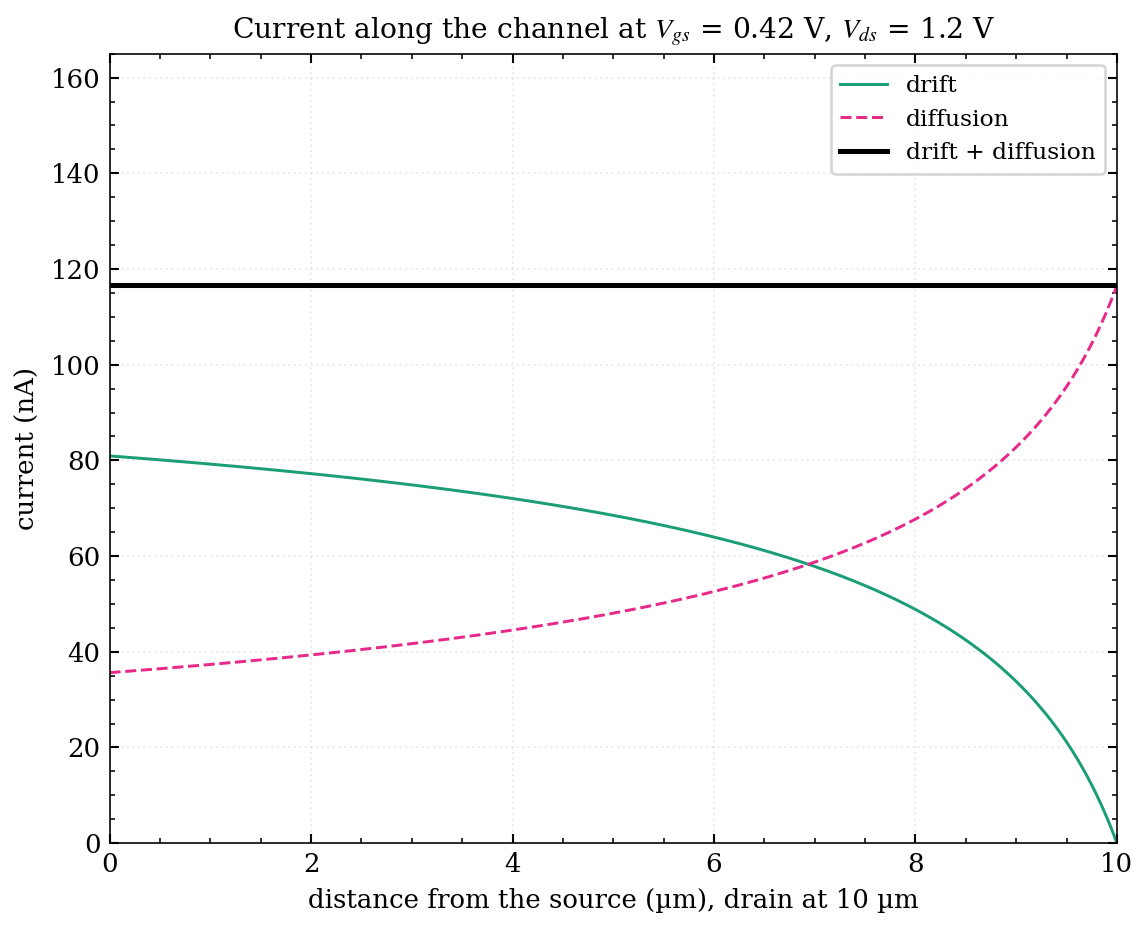

**Claim.** In this long-channel transistor, the left end of the dashed curve and the height of the black line fix where drift and diffusion are equal.

**Two currents, one gradient.** The curves come from a charge-sheet model in the gradual-channel approximation (lateral field varying slowly along the channel), with constant mobility $\mu$ and a made-up semiconductor. Let $Q$ be the magnitude of the inversion charge per area, $\psi$ the surface potential, $W$ the gate width and $\phi_t$ the thermal voltage. With $C=-dQ/d\psi$,

$$I_{\rm drift}=\mu WQ\,\frac{d\psi}{dx},\qquad I_{\rm diff}=-\mu W\phi_t\frac{dQ}{dx}=\mu W\phi_t C\,\frac{d\psi}{dx}.$$

**The black line.** Continuity makes the sum $I$ independent of $x$. Define

$$\rho=\frac{I}{I_{\rm diff}}=1+\frac{Q}{\phi_t C}.$$

Along this channel $C$ changes by only about 1 %, so take it as constant. Then $d\psi=-\phi_t\,d\rho$, and

$$I=-\mu W\phi_t^2C\,\rho\,\frac{d\rho}{dx}.$$

Hence $\rho^2$ is linear in $x$.

**The right edge.** The teal curve reaches zero at the drain: in this model $Q$ is negligible there and $\rho(L)=1$, where $L$ is the channel length. In a real saturated transistor, this end point stands for the edge of a short pinched-off region, where the approximation fails and a high field sweeps the carriers on mainly by drift. With $\rho_0=\rho(0)$,

$$\rho^2=\rho_0^2-(\rho_0^2-1)\frac{x}{L}.$$

**The left edge.** The black line and the dashed intercept give $\rho_0\approx117/36=3.25$.

**The crossing.** Equal currents mean $\rho=2$, so

$$\frac{x}{L}=\frac{\rho_0^2-4}{\rho_0^2-1}\approx\frac{6.56}{9.56}\approx0.69.$$

Drop a vertical from the intersection to the distance axis: it lands on the prediction within reading accuracy, though the crossing itself was not used as input.

**What the dashed curve also shows.** Since $I_{\rm diff}\propto d\psi/dx$ at constant $C$, its shape is that of the lateral field's magnitude. Follow it from the source to the crossing: the field grows by the factor $\rho_0/2\approx1.6$, yet the drift current falls, because $Q$ drops from $2.25\,\phi_tC$ to $\phi_tC$. The loss of carriers outweighs the stronger field.

The calculation behind this took 0.06 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
